## Dielectric-relaxation step of a partially depleted layer

**Model.** A semiconductor of thickness $d$ and permittivity $\varepsilon$ has a depletion layer of width $W<d$ that carries displacement current alone. The neutral remainder has uniform, frequency-independent conductivity $\sigma$. The back contact has no impedance, and there are no traps. With time factor $e^{+i\omega t}$, the admittance per area is $Y=G+i\omega C$, and

$$\frac1Y=\frac{W}{i\omega\varepsilon}+\frac{d-W}{\sigma+i\omega\varepsilon}.$$

**Dimensional analysis.** The six quantities $C,\varepsilon,\sigma,\omega,W,d$ involve three independent dimensions (capacitance, length, time), which leaves three groups: $Cd/\varepsilon$, $w=W/d$ and $x=\omega\varepsilon/\sigma$. Inverting the sum gives $Y=i\omega\varepsilon(1+ix)/(W+ixd)$, whose imaginary part yields

$$\frac{Cd}{\varepsilon}=\frac{w+x^2}{w^2+x^2}=1+\frac{1/w-1}{1+u^2},\qquad u=\frac{x}{w}=\frac{\omega}{\omega_0},\qquad \omega_0=\frac{\sigma}{\varepsilon}\frac{W}{d}.$$

The capacitance falls from $\varepsilon/W$ to $\varepsilon/d$ and is halfway at $\omega_0$.

**Limits.** Each row holds the unnamed parameters fixed.

| Regime | Leading behaviour |
|---|---|
| $u\ll1$: small $\omega$ or $\varepsilon$, large $\sigma$ | $C\simeq(\varepsilon/W)\,[1-(1-w)u^2]$ |
| $u\to\infty$: large $\omega$ or $\varepsilon$, small $\sigma$ | $C\simeq(\varepsilon/d)\,[1+(1/w-1)/u^2]$ |
| $w\to0$: small $W$ or large $d$ | $C\simeq(\varepsilon/d)\,[1+w/x^2]$ |
| $w\to1$: near full depletion | $C\simeq(\varepsilon/d)\,[1+(1-w)/(1+x^2)]$ |

**Crossovers.** For $w\ll1$ there are two. The capacitance leaves $\varepsilon/W$ at $x\sim w$ and reaches $\varepsilon/d$ at $x\sim\sqrt w$; between them $Cd/\varepsilon\simeq w/x^2$.

At fixed $x$, setting $\partial C/\partial w=0$ gives $w^2+2x^2w-x^2=0$. Its one positive root,

$$w_*=x\left(\sqrt{1+x^2}-x\right),$$

is a maximum of $C$, where $Cd/\varepsilon=1/(2w_*)$. The apparent width $\varepsilon/C$ therefore cannot fall below $2w_*d$, however small $W$ is.

**Temperature.** Define $E_\sigma=-\,d\ln\sigma/d(1/k_BT)$. If $W$ and $\varepsilon$ do not vary with temperature, $\omega_0\propto\sigma$ gives

$$-\frac{d\ln\omega_0}{d(1/k_BT)}=E_\sigma .$$

The activation energy is that of the conductivity; no trap emission rate enters. For constant $E_\sigma$ and fixed $\omega$, the step is centred at $T_m$, where $\sigma(T_m)=\omega\varepsilon d/W$. Since $u=3^{\mp1}$ leaves 9/10 or 1/10 of the step, these points lie at

$$\frac1T=\frac1{T_m}\mp\frac{k_B\ln3}{E_\sigma}.$$

For a model layer with assumed $E_\sigma$ = 45 meV and assumed $T_m$ = 25 K, they are 26.4 K and 23.8 K.

**Silicon detector.** Take resistivity 10000 Ω cm at 300 K, $d$ = 300 µm and $W$ = 100 µm. The compiled relative permittivity is 11.7 (Ioffe Institute).

| Quantity | Value |
|---|---|
| $\varepsilon/\sigma$ | 10.4 ns |
| $\varepsilon/W$ | 104 pF/cm² |
| $\varepsilon/d$ | 34.5 pF/cm² |
| $\omega_0/2\pi$ | 5.12 MHz |
| $C$ at 1 MHz | 101 pF/cm² |

The frequency of 1 MHz lies below the crossover. At this frequency the smallest apparent width is 36.6 µm, reached at $W$ = 18.3 µm. With $W$ and $\varepsilon$ held at their stated values, freeze-out brings the centre of the step to 1 MHz when the resistivity has risen to 5.12 × 10⁴ Ω cm.

When does the apparent width $\varepsilon/C$ give the true depletion width $W$? The plot compares the two at three frequencies for the silicon layer, with the resistivity held at 10000 Ω cm and $d$ at 300 µm. Each curve has a minimum, which lies higher at higher frequency; to its left a thinner depletion layer looks wider, and the curve moves away from the line $\varepsilon/C=W$.

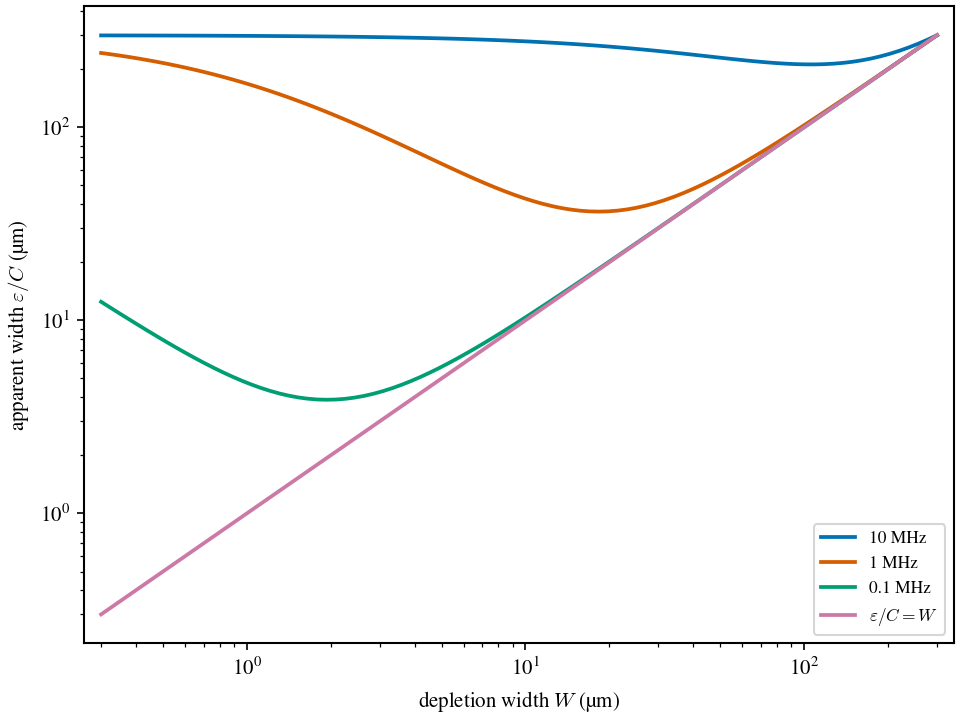

